# Lognormal closure from three volume moments

## Problem

The particles formed in the gas of a chemical vapour deposition reactor have a lognormal distribution of volume.

**(a)** Find the volume moment $M_k$ of arbitrary real order $k$.

**(b)** Express the parameters of the distribution through $M_0$, $M_1$ and $M_2$.

**(c)** Write $M_k$ as a product of powers of these three moments, and show that the exponents are unique.

**(d)** Obtain the surface area of the particles, and bound it for an arbitrary distribution with the same three moments.

**(e)** Close the moment equations for nucleation, growth and coagulation, and find how the width of the distribution changes.

**(f)** Evaluate the surface area of a silicon powder suspended between two wafers.

## Conventions and premises

Let $n(v,t)\,dv$ be the number of particles per unit volume of aerosol whose own volume lies between $v$ and $v+dv$ at time $t$. The volume moments are

$$M_k=\int_0^\infty v^k\,n(v,t)\,dv . \tag{1}$$

They are not normalised. Thus $M_0$ is the number concentration, $M_1$ is the volume fraction of the particles, and $M_k$ has the dimension of length to the power $3k-3$. We define the mean particle volume $\bar v$ and the dimensionless width parameter $P$ by

$$\bar v=\frac{M_1}{M_0},\qquad P=\frac{M_0M_2}{M_1^2}. \tag{2}$$

The variance of the particle volume is $M_2/M_0-\bar v^2=\bar v^2(P-1)$. A variance cannot be negative, so $P\ge 1$, with equality when all particles have the same volume. Logarithms are natural logarithms.

**Premise 1 (geometry).** Each particle is a compact sphere. Its diameter $d$ and surface area $a$ are

$$d=\left(\frac{6v}{\pi}\right)^{1/3},\qquad a=\pi d^2=c\,v^{2/3},\qquad c=6^{2/3}\pi^{1/3}. \tag{3}$$

**Premise 2 (shape).** The distribution is lognormal in volume:

$$n(v)=\frac{N}{\sqrt{2\pi}\,s\,v}\exp\left[-\frac{\ln^2(v/v_g)}{2s^2}\right], \tag{4}$$

with positive parameters $N$, $v_g$ and $s$. Here $s$ is the standard deviation of $\ln(v/v_g)$, so it refers to volume and not to diameter.

**Premise 3 (dynamics).** The aerosol is spatially uniform, at constant temperature and in a fixed volume, without particle loss to walls. Particles nucleate with volume $v_*$ at the rate $J$ per unit volume. Each particle grows by condensation or surface reaction at the rate $dv/dt=G(v)$. Particles collide in uncorrelated pairs with a symmetric rate coefficient $\beta(u,v)$, and a colliding pair merges at once into a sphere of volume $u+v$.

Parts (a) to (c) rest on Premise 2, with Premise 1 added where diameters appear. Part (d) uses Premises 1 and 2. Part (e) uses all three, together with the rate laws stated there.

## (a) Moments of the lognormal distribution

**Step 1. Change the variable.** Put

$$z=\frac{\ln(v/v_g)}{s},\qquad v=v_g\,e^{sz},\qquad dz=\frac{dv}{s\,v}.$$

As $v$ runs from $0$ to $\infty$, $z$ runs from $-\infty$ to $\infty$. The factor $1/(sv)$ in Eq. (4) is absorbed into $dz$, and $v^k=v_g^k e^{ksz}$. Equation (1) becomes

$$M_k=\frac{N v_g^k}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left(ksz-\frac{z^2}{2}\right)dz .$$

**Step 2. Complete the square.** The exponent is

$$ksz-\frac{z^2}{2}=\frac{k^2s^2}{2}-\frac{(z-ks)^2}{2}.$$

The first term does not depend on $z$ and leaves the integral as a factor. The second gives a Gaussian centred at $z=ks$, whose integral over the real line is $\sqrt{2\pi}$ wherever the centre lies. Therefore

$$M_k=N\,v_g^k\exp\left(\frac{k^2s^2}{2}\right). \tag{5}$$

The integral converges for every real $k$, including negative and fractional orders.

**Step 3. Identify the parameters.** Setting $k=0$ gives $N=M_0$. The distribution of $z$ is symmetric about zero, so half of the particles are smaller than $v_g$, which is the number median of the volume.

By Eq. (3), $\ln(d/d_g)=\tfrac13\ln(v/v_g)$, where $d_g=(6v_g/\pi)^{1/3}$. The diameter is therefore lognormal too, with median $d_g$. Its geometric standard deviation $\sigma_g$, defined so that $\ln\sigma_g$ is the standard deviation of $\ln(d/d_g)$, satisfies

$$\ln\sigma_g=\frac{s}{3}. \tag{6}$$

## (b) The parameters from three moments

**Step 4. Write out the three integer moments.** From Eq. (5),

$$M_0=N,\qquad M_1=N v_g\,e^{s^2/2},\qquad M_2=N v_g^2\,e^{2s^2}.$$

**Step 5. Isolate the width.** In the combination $M_0M_2/M_1^2$ both $N$ and $v_g$ cancel:

$$P=\frac{N^2v_g^2\,e^{2s^2}}{N^2v_g^2\,e^{s^2}}=e^{s^2}.$$

Hence, with Eq. (6),

$$s^2=\ln P,\qquad \sigma_g=\exp\left(\tfrac13\sqrt{\ln P}\right). \tag{7}$$

**Step 6. Isolate the median.** The mean volume is $\bar v=v_ge^{s^2/2}=v_gP^{1/2}$, so

$$v_g=\bar v\,P^{-1/2}=\frac{M_1^2}{M_0^{3/2}M_2^{1/2}}. \tag{8}$$

Any three positive moments with $P>1$ thus determine one lognormal distribution, and every lognormal distribution has $P>1$. The boundary $P=1$ is the limit $s\to0$ of equal particles.

## (c) The closure relation

**Step 7. Eliminate the parameters.** Insert $N=M_0$, $v_g=\bar vP^{-1/2}$ and $e^{s^2}=P$ into Eq. (5):

$$M_k=M_0\,\bar v^{\,k}\,P^{-k/2}\,P^{k^2/2}=M_0\,\bar v^{\,k}\,P^{k(k-1)/2}. \tag{9}$$

The factor $M_0\bar v^k$ is the moment of equal particles with the same number and total volume. The power of $P$ corrects it for the width. Its exponent is negative for $0<k<1$ and positive for $k<0$ or $k>1$. At fixed $M_0$ and $M_1$, broadening therefore lowers the moments of order between 0 and 1 and raises those outside that interval.

**Step 8. Collect the powers.** Substitute the definitions (2) into Eq. (9). The exponents of the three moments are

$$\begin{aligned}
M_0:&\quad 1-k+\frac{k(k-1)}{2}=\frac{(k-1)(k-2)}{2},\\
M_1:&\quad k-k(k-1)=k(2-k),\\
M_2:&\quad \frac{k(k-1)}{2}.
\end{aligned}$$

The result, valid under Premise 2 for every real $k$, is

$$\boxed{M_k=M_0^{(k-1)(k-2)/2}\;M_1^{\,k(2-k)}\;M_2^{\,k(k-1)/2}} \tag{10}$$

**Step 9. Prove that the exponents are unique.** Suppose that $M_k=M_0^{\ell_0}M_1^{\ell_1}M_2^{\ell_2}$ holds for all lognormal distributions, with exponents that depend on $k$ alone. By Eq. (5),

$$N\,v_g^k\,e^{k^2s^2/2}=N^{\ell_0+\ell_1+\ell_2}\;v_g^{\ell_1+2\ell_2}\;e^{(\ell_1+4\ell_2)s^2/2}.$$

The parameters $N$, $v_g$ and $s$ can be varied independently, so their exponents must agree separately:

$$\ell_0+\ell_1+\ell_2=1,\qquad \ell_1+2\ell_2=k,\qquad \ell_1+4\ell_2=k^2. \tag{11}$$

Subtracting the second equation from the third gives $\ell_2=k(k-1)/2$. The second then gives $\ell_1=k(2-k)$, and the first gives $\ell_0=(k-1)(k-2)/2$. The system has this single solution, which reproduces Eq. (10).

**Step 10. Check the dimensions and the integer orders.** The product has the dimension of length to the power $-3\ell_0+3\ell_2$. By the first two of Eqs. (11), $\ell_2-\ell_0=k-1$, so this power is $3k-3$, as Eq. (1) requires.

At $k=0$, $1$ and $2$ the exponents $(\ell_0,\ell_1,\ell_2)$ are $(1,0,0)$, $(0,1,0)$ and $(0,0,1)$, so Eq. (10) returns the three input moments. The $\ell_j$ are thus the Lagrange interpolation polynomials for these three orders. By Eq. (5), the logarithm of the numerical value of $M_k$ is a parabola in $k$, and Eq. (10) is the statement that three points fix this parabola.

The fractional orders needed below have the following exponents. By Eq. (9), the last column is also the exponent of $P$.

| $k$ | $\ell_0$ | $\ell_1$ | $\ell_2$ |
|---|---|---|---|
| $-1/3$ | $14/9$ | $-7/9$ | $2/9$ |
| $1/3$ | $5/9$ | $5/9$ | $-1/9$ |
| $2/3$ | $2/9$ | $8/9$ | $-1/9$ |
| $4/3$ | $-1/9$ | $8/9$ | $2/9$ |
| $5/3$ | $-1/9$ | $5/9$ | $5/9$ |

## (d) Surface area

**Step 11. Apply the closure at $k=2/3$.** The particle surface per unit volume of aerosol is the integral of $a(v)\,n(v)$. By Eq. (3) it is $A=cM_{2/3}$, and Eq. (10) gives

$$\boxed{A=6^{2/3}\pi^{1/3}\,M_0^{2/9}\,M_1^{8/9}\,M_2^{-1/9}} \tag{12}$$

In the form of Eq. (9) this reads

$$A=A_{\rm eq}\,P^{-1/9},\qquad A_{\rm eq}=c\,M_0^{1/3}M_1^{2/3}, \tag{13}$$

where $A_{\rm eq}$ is the area of equal spheres with the same number and total volume.

Let $d_v=(6\bar v/\pi)^{1/3}$ be the diameter of the sphere of mean volume, so that $A_{\rm eq}=\pi d_v^2M_0$ and $M_1=\pi d_v^3M_0/6$. The Sauter diameter $d_{32}$ is defined as the diameter of a sphere with the same ratio of surface to volume as the whole powder. Equations (13) and (8) give

$$d_{32}=\frac{6M_1}{A}=d_v\,P^{1/9},\qquad d_g=d_v\,P^{-1/6}. \tag{14}$$

Since $P>1$, the three diameters are ordered as $d_g<d_v<d_{32}$.

**Step 12. Bound the area without Premise 2.** Let $n$ be any non-negative distribution with finite positive $M_0$, $M_1$ and $M_2$. For $0<\theta<1$, Hölder's inequality applied to the functions $(v^pn)^\theta$ and $(v^qn)^{1-\theta}$ gives

$$M_{\theta p+(1-\theta)q}\le M_p^{\theta}\,M_q^{1-\theta}.$$

The choice $p=0$, $q=1$, $\theta=1/3$ yields

$$M_{2/3}\le M_0^{1/3}M_1^{2/3}.$$

The choice $p=2/3$, $q=2$, $\theta=3/4$ yields $M_1\le M_{2/3}^{3/4}M_2^{1/4}$. Raising this to the power $4/3$ and rearranging gives

$$M_{2/3}\ge M_1^{4/3}M_2^{-1/3}=M_0^{1/3}M_1^{2/3}\,P^{-1/3}.$$

The area $A'$ of any population of spheres with these three moments therefore obeys

$$A_{\rm eq}\,P^{-1/3}\le A'\le A_{\rm eq}. \tag{15}$$

The lognormal value (13) lies inside this interval. Dividing by it gives $P^{-2/9}\le A'/A\le P^{1/9}$, which bounds the error of using Eq. (12) for a distribution of another shape. Both limits tend to 1 as $P\to1$.

**Step 13. Construct a second distribution with the same moments.** Take the gamma distribution

$$n(v)=\frac{M_0}{\Gamma(b)\,v_0}\left(\frac{v}{v_0}\right)^{b-1}e^{-v/v_0},$$

with positive $b$ and $v_0$. Euler's integral for the gamma function gives $M_k=M_0v_0^k\,\Gamma(b+k)/\Gamma(b)$ for $k>-b$. Hence $\bar v=bv_0$ and $P=1+1/b$. The choice $b=1/(P-1)$ and $v_0=\bar v/b$ reproduces the three prescribed moments, and the area is

$$A_\Gamma=A_{\rm eq}\,\frac{\Gamma(b+2/3)}{b^{2/3}\,\Gamma(b)}. \tag{16}$$

Part (f) compares this value with Eq. (12).

The surface area in units of $A_{\rm eq}$ is plotted against $P$ at fixed $M_0$ and $M_1$, for the lognormal distribution, Eq. (13), and the gamma distribution, Eq. (16), together with the bounds (15). All four meet as $P\to1$, so three moments nearly fix the area of a narrow distribution, whereas for a broad one the gamma area falls well below the lognormal area. At $P$ = 5.0, the width of the powder in part (f), the ratio is 0.836 for the lognormal and 0.734 for the gamma distribution, within an allowed range from 0.585 to 1.

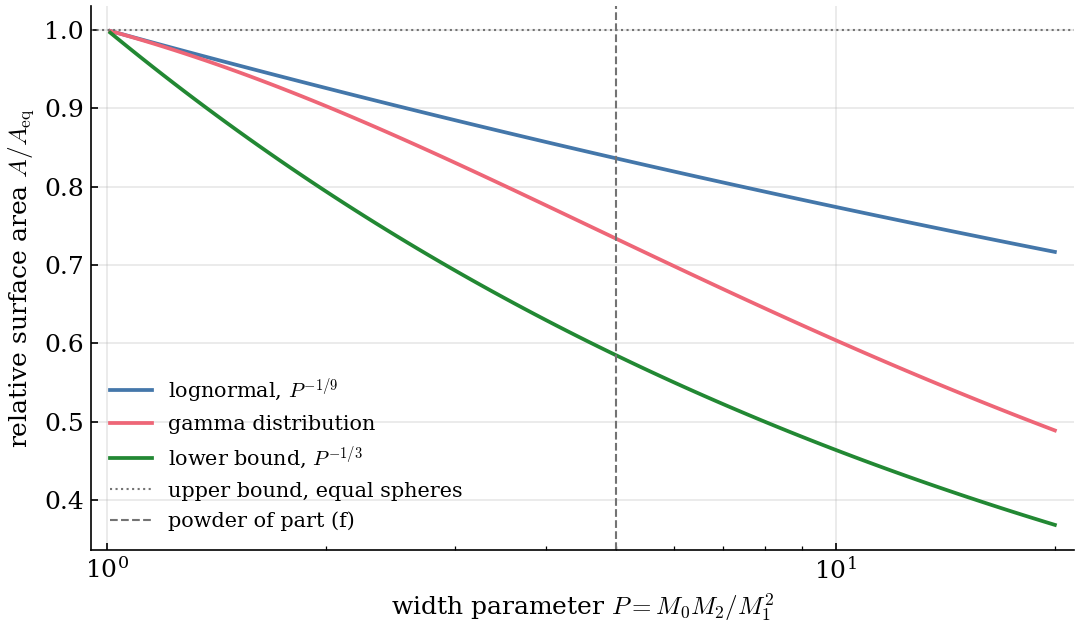

## (e) Closing the moment equations

**Step 14. Write the population balance.** Under Premise 3, counting the particles that enter and leave a volume interval gives

$$\begin{aligned}
\frac{\partial n}{\partial t}+\frac{\partial (Gn)}{\partial v}={}&J\,\delta(v-v_*)+\frac12\int_0^v\beta(u,v-u)\,n(u)\,n(v-u)\,du\\
&-n(v)\int_0^\infty\beta(u,v)\,n(u)\,du .
\end{aligned} \tag{17}$$

The first integral forms particles of volume $v$ from smaller pairs, and its factor $1/2$ prevents each pair from being counted twice. The second removes particles of volume $v$ by collision with any partner.

**Step 15. Take moments.** Multiply Eq. (17) by $v^k$ and integrate over $v$. The nucleation term gives $Jv_*^k$.

Integrate the growth term by parts, with the condition that $v^kGn$ vanishes at both ends. This holds for a power law $G$ and a lognormal $n$, because Eq. (4) falls faster than any power of $v$ at both ends.

In the formation term, take $v-u$ as a new variable and rename it $v$. Both variables then run from $0$ to $\infty$, and the weight becomes $(u+v)^k$. In the removal term, the symmetry of $\beta$ allows $v^k$ to be replaced by $(u^k+v^k)/2$. Together these give

$$\begin{aligned}
\frac{dM_k}{dt}={}&Jv_*^k+k\int_0^\infty v^{k-1}G\,n\,dv\\
&+\frac12\int_0^\infty\!\!\int_0^\infty\left[(u+v)^k-u^k-v^k\right]\beta\,n(u)\,n(v)\,du\,dv .
\end{aligned} \tag{18}$$

The square bracket equals $-1$ for $k=0$, vanishes for $k=1$, and equals $2uv$ for $k=2$. Coagulation thus lowers the number, conserves the total volume and raises the second moment.

If $G$ is a finite sum of powers of $v$, and $\beta$ is a finite sum of terms proportional to $u^pv^q$, every integral in these three equations is a sum of moments or of products of two moments. Equation (10) closes the equations for all rate laws of this form.

**Step 16. Choose the rate laws.** For growth, assume that the surface of every particle advances at the same speed $w\ge0$, independent of size. Then

$$G=w\,a=c\,w\,v^{2/3}.$$

For coagulation, assume Brownian motion in a continuum gas of viscosity $\mu$ and temperature $T$, without slip and without interaction between particles before contact. Smoluchowski's coefficient for spheres of radii $r_u$ and $r_v$ is $\beta=4\pi(D_u+D_v)(r_u+r_v)$. The Stokes–Einstein diffusivity is $D=k_BT/(6\pi\mu r)$, with $k_B$ the Boltzmann constant. Since $r_u/r_v=(u/v)^{1/3}$,

$$\beta=K\left[2+\left(\frac uv\right)^{1/3}+\left(\frac vu\right)^{1/3}\right],\qquad K=\frac{2k_BT}{3\mu}. \tag{19}$$

Insert both laws into Eq. (18). The last two terms of Eq. (19) contribute equally, as an exchange of $u$ and $v$ shows. The result is

$$\begin{aligned}
\frac{dM_0}{dt}&=J-K\left(M_0^2+M_{1/3}M_{-1/3}\right),\\
\frac{dM_1}{dt}&=Jv_*+c\,w\,M_{2/3},\\
\frac{dM_2}{dt}&=Jv_*^2+2c\,w\,M_{5/3}+2\left(M_1^2+M_{4/3}M_{2/3}\right)K.
\end{aligned} \tag{20}$$

These three equations contain five fractional moments in addition to $M_0$, $M_1$ and $M_2$.

**Step 17. Apply the closure.** We impose Premise 2 at every instant, with time-dependent parameters. This is an assumption added to Eq. (17), and the remaining results of part (e) belong to the model so defined. Equation (9) and the table give

$$\begin{aligned}
M_{1/3}M_{-1/3}&=M_0^2\,P^{-1/9+2/9}=M_0^2\,P^{1/9},\\
M_{4/3}M_{2/3}&=M_0^2\,\bar v^2\,P^{2/9-1/9}=M_1^2\,P^{1/9},\\
M_{5/3}&=M_{2/3}\,\bar v\,P^{5/9+1/9}=M_{2/3}\,\bar v\,P^{2/3}.
\end{aligned}$$

With $A=cM_{2/3}$, Eqs. (20) become

$$\boxed{\begin{aligned}
\frac{dM_0}{dt}&=J-KM_0^2\left(1+P^{1/9}\right),\\
\frac{dM_1}{dt}&=Jv_*+wA,\\
\frac{dM_2}{dt}&=Jv_*^2+2wA\,\bar v\,P^{2/3}+2\left(1+P^{1/9}\right)KM_1^2.
\end{aligned}} \tag{21}$$

By Eqs. (2) and (12), $\bar v$, $P$ and $A$ are functions of $M_0$, $M_1$ and $M_2$. For prescribed $J$, $v_*$, $w$ and $K$, this is a closed system of three ordinary differential equations.

**Step 18. Follow the width.** Logarithmic differentiation of Eq. (2) gives

$$\frac1P\frac{dP}{dt}=\frac{1}{M_0}\frac{dM_0}{dt}-\frac{2}{M_1}\frac{dM_1}{dt}+\frac{1}{M_2}\frac{dM_2}{dt}.$$

Insert Eqs. (21), use $M_2=M_1\bar vP=M_1^2P/M_0$, and write $\xi=v_*/\bar v$:

$$\begin{aligned}
\frac{dP}{dt}={}&\frac{J}{M_0}\left(P-2P\xi+\xi^2\right)-\frac{2wA}{M_1}\,P\left(1-P^{-1/3}\right)\\
&+KM_0\left(1+P^{1/9}\right)(2-P).
\end{aligned} \tag{22}$$

For $w>0$ and $P>1$ the growth term is negative, so growth at a common surface speed narrows the distribution. The coagulation term broadens it for $P<2$ and narrows it for $P>2$.

At $P=1$ the right side reduces to $(J/M_0)(1-\xi)^2+2M_0K$, which is positive. A solution that starts with $P>1$ therefore cannot reach $P=1$. The width $s$ of Eq. (7) stays real, and the three moments continue to define a lognormal distribution.

**Step 19. Solve for coagulation alone.** Put $J=0$ and $w=0$, so that $M_1$ is constant. Dividing Eq. (22) by the first of Eqs. (21) cancels the factor $K(1+P^{1/9})$ and leaves

$$\frac{dP}{dM_0}=\frac{P-2}{M_0}.$$

Let the subscript $i$ mark initial values, and let $x=M_0/M_{0,i}$ be the surviving fraction of the number. Integration, followed by Eq. (13), gives

$$P=2+(P_i-2)\,x,\qquad \frac{A}{A_i}=x^{1/3}\left(\frac{P}{P_i}\right)^{-1/9}. \tag{23}$$

Because $dM_0/dt\le-KM_0^2$, the fraction $x$ tends to zero at long times. Hence $P\to2$ from any initial width, and by Eq. (7) $\sigma_g$ tends to $\exp(\tfrac13\sqrt{\ln2})$, which is 1.32. The area changes according to

$$\frac{d\ln A}{d\ln x}=\frac13-\frac{P-2}{9P}=\frac{2(P+1)}{9P}>0,$$

so it falls steadily as the number falls, although the total particle volume is conserved.

## (f) Numerical illustration: silicon powder between two wafers

**Data.** Treat a silicon powder as compact spheres with a lognormal distribution. At one instant its given moments are

- $M_0$ = 1.0 × 10⁹ cm⁻³,
- $M_1$ = 1.0 × 10⁻⁶ (a volume fraction),
- $M_2$ = 5.0 × 10⁻²¹ cm³.

The aerosol fills the gap between two parallel wafers at an assumed spacing $H$ = 1 cm. The particles and the two wafer faces that bound the gap grow at the same assumed speed $w$ = 1 nm/s, and nucleation has ceased. Results that contain $H$ or $w$ are those of this model reactor.

**Size and width.** Equation (2) gives $\bar v$ = 1.00 × 10⁶ nm³ and $P$ = 5. Since $P>1$, a lognormal distribution with these moments exists. Equations (7) and (8) give $s$ = 1.27, $\sigma_g$ = 1.53 and $v_g$ = 4.47 × 10⁵ nm³. The median diameter is $d_g$ = 94.9 nm, and the sphere of mean volume has $d_v$ = 124 nm.

**Surface area.** The closure (10) at $k=2/3$ gives

$M_{2/3}=M_0^{2/9}M_1^{8/9}M_2^{-1/9}$ = 8.36 m⁻¹.

Multiplying by $c$ = 4.836 gives the result

**$A$ = 40.4 m² of particle surface per m³ of aerosol.**

The area per volume of solid is $A/M_1$ = 40.4 m² per cm³ of silicon. By Eq. (14) this corresponds to a Sauter diameter $d_{32}$ = 148 nm.

**Effect of width and shape.** Equal spheres with the same number and total volume have $A_{\rm eq}$ = 48.4 m⁻¹, which exceeds the lognormal area by 19.6 %. The gamma distribution with the same three moments has $b$ = 0.250 and, by Eq. (16), $A_\Gamma$ = 35.5 m⁻¹. This is smaller than the lognormal area, which proves that the three moments do not fix the area without a premise on the shape. By Eq. (15), any population of spheres with these moments has an area between 28.3 and 48.4 m⁻¹.

**Silicon taken up by the powder.** Coagulation drops out of Eq. (18) at $k=1$ for any symmetric $\beta$, so the volume balance does not depend on the choice (19). With $J=0$ it gives $dM_1/dt=wA$ = 4.04 × 10⁻⁸ s⁻¹.

The two wafer faces offer an area $2/H$ = 200 m⁻¹ per unit volume of the gap, and they gain solid volume at the rate $2w/H$ per unit volume. The common speed $w$ cancels from the share $f$ of the deposited silicon that goes to the powder:

$$f=\frac{wA}{wA+2w/H}=\frac{A}{A+2/H}.$$

This share increases with $A$, so the bounds (15) confine it to between 12.4 % and 19.5 % for any distribution of spheres with the given moments. For the lognormal powder, the share at this instant is **$f$ = 16.8 %**.